PATH-LENGTH RATE INTEGRAL FOR A CONVEX SENSITIVE VOLUME

Lecturer: The drain of a DRAM cell collects charge from a cube of edge a beneath it. A particle that crosses the cube on a chord of length ℓ and loses energy L per unit length leaves the charge Q = kLℓ there. Here L is the linear energy transfer (LET), and k is charge per energy, so kL is charge per length. The cell upsets when Q > Qc. For any convex volume K of surface area S, the claim is

R = (S/4) ∫ f(L) P(ℓ > Qc/(kL)) dL.

R is the expected number of upsets per unit time.

Student: Before I believe a factor of 1/4, I want to know what f is.

Lecturer: It is the omnidirectional differential flux. Take a small sphere, count the particles entering it per unit time from all directions with LET in dL, and divide by the area of its great circle. That is f(L) dL. The flux is isotropic, so the flux per unit solid angle, through unit area held perpendicular to the direction of flight, is j(L) = f(L)/(4π).

Student: And P?

Lecturer: P(ℓ > s) is the fraction of the particles crossing K whose chord is longer than s. It is a tail probability, not a density. The chords are those that the isotropic flux itself produces.

FIRST DERIVATION: COUNT ENTRIES AT THE SURFACE

Student: Then start where the particles come in.

Lecturer: Take a surface element dA with inward unit normal n, and a direction of flight Ω at angle θ to n. Seen along Ω, the element has area cos θ dA. The particles entering through it per unit time, within dΩ and dL, number

j(L) cos θ dA dΩ dL, with cos θ > 0.

K is convex, so a straight line meets it in a single segment. Each particle therefore enters once, and its entry point r and direction Ω fix its chord ℓ(r, Ω). Let N(s) dL be the rate of crossings with ℓ > s and LET in dL. Then

N(s) = j ∫ dA ∫ cos θ 1[ℓ(r, Ω) > s] dΩ,

where the inner integral covers the inward hemisphere and 1[...] is 1 if the condition is true and 0 otherwise.

Student: You still have no S/4.

Lecturer: Set s = 0, which counts every crossing. The hemisphere integral is

2π ∫ cos θ sin θ dθ from 0 to π/2 = π.

It is the same for every surface element, so

N(0) = π j S = f S/4.

Student: Half of all directions point inward. Why isn't it f S/2?

Lecturer: Half of the directions gives one factor 1/2. The mean of cos θ over the inward hemisphere, with equal weight per solid angle, gives another 1/2. The product is 1/4.

Now divide N(s) by N(0):

P(ℓ > s) = (1/(πS)) ∫ dA ∫ cos θ 1[ℓ(r, Ω) > s] dΩ.

The factor j has cancelled, so P depends on the shape and size of K but not on L. Hence N(s) = (S/4) f(L) P(ℓ > s).

A particle of given L upsets the cell if kLℓ > Qc, which means ℓ > Qc/(kL). Put s = Qc/(kL) and add the contributions of all L:

R = (S/4) ∫ f(L) P(ℓ > Qc/(kL)) dL.

Student: Could I simulate P by picking a random point on the surface and a random inward direction, every direction equally likely?

Lecturer: No. The entry count carries the weight cos θ, so the directions must have the density cos θ/π per unit solid angle. We can see the difference on the cube.

Put the entry face at z = 0 and measure length by q = s/a, with q ≤ 1. By convexity, the chord is longer than s when the point at distance s along the track is still inside, apart from boundary cases of zero measure. For q ≤ 1 the condition along z is met. The fraction of entry points that meet the other two conditions is

(1 − q|Ωx|)(1 − q|Ωy|).

With the weight cos θ/π, the mean of |Ωx| is 4/(3π), as is that of |Ωy|, and the mean of |ΩxΩy| is 1/(2π). All six faces are equivalent, so

P(ℓ > qa) = 1 − 8q/(3π) + q²/(2π), for 0 ≤ q ≤ 1.

With equal weight per solid angle, the corresponding means are 1/2 and 2/(3π), which would give 1 − q + 2q²/(3π). At q = 1 the correct tail is 0.310, and your recipe gives 0.212.

SECOND DERIVATION: COMPARE TWO SNAPSHOTS OF THE INTERIOR

Student: A slip in the weight at the surface would spoil everything. Can you find the chord distribution without following particles through the surface?

Lecturer: Yes, by counting particles in flight inside K. Consider the particles with LET in dL and a common speed v. Their number density is f dL/v, with directions distributed uniformly over the sphere.

Take one snapshot at time t and another at t + s/v. Count the particles that are inside K in both. A particle at r in the first snapshot is at r + sΩ in the second. For a fixed direction, the allowed positions r fill the volume

V(s, Ω) = volume of the points r in K for which r + sΩ is also in K.

Let C(s) be its average over all directions:

C(s) = (1/(4π)) ∫ V(s, Ω) dΩ.

The expected count is then M(s) dL, with

M(s) = f C(s)/v.

Student: That is a number of particles. You need a rate.

Lecturer: So count the same particles by their transits. A particle with chord ℓ stays inside for a time ℓ/v, without interruption because K is convex. To be inside in both snapshots, it must have entered before t and must leave after t + s/v. Its entry time can lie in a window of duration (ℓ − s)/v if ℓ > s. If ℓ ≤ s, there is no such window.

Let N(u) dL again be the rate of crossings with chord longer than u. The excess length can be written as

ℓ − s = ∫ 1[ℓ > u] du, from u = s to ∞, for ℓ > s,

and the integral is zero for ℓ ≤ s. Sum the windows over all crossings, using this expression:

M(s) = (1/v) ∫ N(u) du, from u = s to ∞.

Equate the two forms of M. The speed cancels:

f C(s) = ∫ N(u) du, from u = s to ∞.

Differentiate with respect to s, from the right:

N(s) = −f C′(s).

The rate of long crossings is thus the rate at which the overlap volume shrinks as the snapshots move apart.

Student: Several speeds can share one LET interval. What then?

Lecturer: The relation is linear in f and contains no v. Write it for each speed group and add the groups.

Student: Fine, but S has disappeared. Are you going to borrow N(0) from the first derivation?

Lecturer: No, I'll get it from C′(0). Fix Ω and cut K into thin rods parallel to Ω. A rod of length ℓ loses the length min(s, ℓ) when we require r + sΩ to remain inside. For small s, the lost volume divided by s tends to the total cross-section of the rods. That is the area A(Ω) of the shadow of K along Ω. Therefore −C′(0) is the mean shadow area.

The boundary of a convex body covers its shadow twice, once with the near side and once with the far side, apart from the outline. Each surface element contributes |n·Ω| dA, so

A(Ω) = (1/2) ∫ |n·Ω| dA.

Average over directions. With μ = n·Ω uniformly distributed from −1 to 1, the mean of |μ| is 1/2. It follows that

mean shadow area = (1/2)(1/2)S = S/4.

This is Cauchy's formula for convex bodies. It gives −C′(0) = S/4, and so

P(ℓ > s) = N(s)/N(0) = C′(s)/C′(0),
N(s) = (S/4) f(L) P(ℓ > s).

The upset condition is again ℓ > Qc/(kL). Integration over L gives

R = (S/4) ∫ f(L) P(ℓ > Qc/(kL)) dL.

Student: Two general arguments can share a mistake. Show me that the snapshots give the same polynomial for the cube.

Lecturer: For a cube moved by sΩ, the overlap is a box. With q = s/a ≤ 1, its volume is

V = a³(1 − q|Ωx|)(1 − q|Ωy|)(1 − q|Ωz|).

Now the directions have equal weight per solid angle. The mean of one component's magnitude is 1/2, that of a product of two is 2/(3π), and that of the product of all three is 1/(4π). There are three single terms and three pairs, so

C = a³[1 − 3q/2 + 2q²/π − q³/(4π)].

Since d/ds = (1/a) d/dq,

−C′(s) = a²[3/2 − 4q/π + 3q²/(4π)]
= (3a²/2)[1 − 8q/(3π) + q²/(2π)].

The prefactor is S/4 for S = 6a², and the bracket is the tail found from the entry faces. The two calculations used different weights and different products, and they agree.

A RATE FOR THE CUBE

Student: Why carry a whole distribution? I would give every particle the mean chord and be done.

Lecturer: The second derivation supplies that mean. At s = 0, C is the volume V of K, so fV = ∫ N(u) du = (fS/4) ∫ P(ℓ > u) du, with both integrals from 0 to ∞. The last integral is the mean chord, which is therefore V/(S/4). For the cube it is 2a/3. Let us put both methods through a model cell.

Assume an edge a = 500 nm, a critical charge Qc = 10⁻¹⁴ C and a mean energy w = 3.6 eV per electron–hole pair. With one sign of carrier collected, k = e/w, where e is the elementary charge. A particle whose chord equals the edge reaches the critical charge at

L* = Qc/(ka) = 449 eV/nm.

For the flux, assume a spectrum that starts at L₁ = 600 eV/nm and falls as the inverse cube:

f(L) = 2ΦL₁²/L³ for L ≥ L₁, and f(L) = 0 below L₁.

Its integral is Φ, the total omnidirectional flux, for which we assume 10⁻⁸ cm⁻² s⁻¹.

Student: Your polynomial stops at q = 1. Does the integral stay below that?

Lecturer: The required chord, in units of a, is q = L*/L. Its largest value in this spectrum is

u = L*/L₁ = 0.749.

This is below 1, so the polynomial covers every particle in the spectrum. The terms integrate to

(1/Φ) ∫ f P dL = 1 − (8/(3π))(2u/3) + (1/(2π))(u²/2)
= 1 − 16u/(9π) + u²/(4π).

For our u this is 0.621: the fraction of crossing particles that cause an upset. The cell rate follows as

R = (3a²/2) Φ [1 − 16u/(9π) + u²/(4π)] = 2.33 × 10⁻¹⁷ s⁻¹.

For an assumed array of 10⁹ identical cells, expected counts add, and the array rate is 2.33 × 10⁻⁸ s⁻¹.

Student: And with my mean chord?

Lecturer: Every particle then needs L > Qc/(k·2a/3) = 3L*/2, which is 674 eV/nm. The share of the spectrum above that value is (2L₁/(3L*))² = 0.792. Your rate would be 1.28 times the rate from the full distribution. In this model the mean chord overstates the rate, because it lets particles with short chords upset the cell as if their chords were average.

The plot below shows the fraction of crossing particles that cause an upset, by both methods, as u = L*/L₁ varies for the cube and the inverse-cube spectrum. With the mean chord every particle counts up to u = 2/3, while the full distribution falls steadily from the start. The curves cross at u = 0.89, above the value for our cell, and beyond the crossing the mean chord understates the rate.

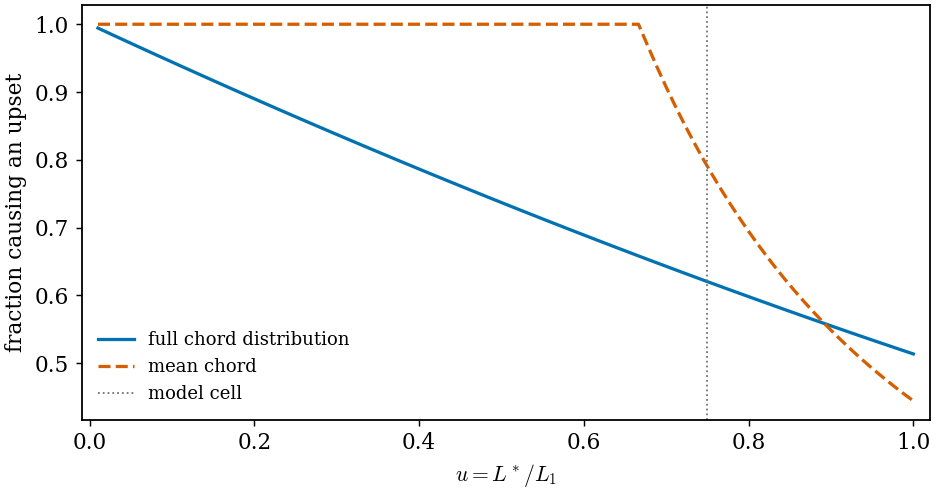

WHAT EACH ROUTE ASSUMES

Student: Then tell me what I have to grant you. First, for both routes.

Lecturer: There are five shared premises.

1. The flux is isotropic and uniform over K, and K does not cast a shadow on itself or disturb the incoming flux.
2. K is convex, and tracks through it are straight.
3. L stays constant along each chord, and no particle stops inside.
4. The drain collects all the charge of one sign released in K and none from outside. This makes Q = kLℓ.
5. Each particle is judged alone against a fixed Qc, and every particle that exceeds it counts as one upset.

Student: What does the surface count need beyond these?

Lecturer: It needs a surface with a normal almost everywhere, which the cube has, since its edges and corners have zero area. It uses convexity to give each particle a single entry. It needs neither the speed nor the number density of the particles. Nor does it need a steady flux: if f changes with time, the same count gives the rate of entries that lead to upsets at each instant.

Student: And the snapshots?

Lecturer: They need more about the motion. The flux must be steady, so that the density f/v and the crossing rate N describe the same population. Each particle must keep its speed while it crosses K. Convexity enters twice: it makes each stay in K uninterrupted, and it makes the boundary cover the shadow exactly twice. The shadow step also uses the surface normal.

Student: So if the flux varies during a transit, I keep the surface count and drop the snapshots.

Lecturer: Yes, provided that the flux remains isotropic and uniform over the surface at each instant. If L changes appreciably along a chord, you lose both, because the condition kLℓ > Qc no longer gives the collected charge. You must then replace kLℓ by k times the integral of L along the track, and ask of each entering particle whether that charge exceeds Qc.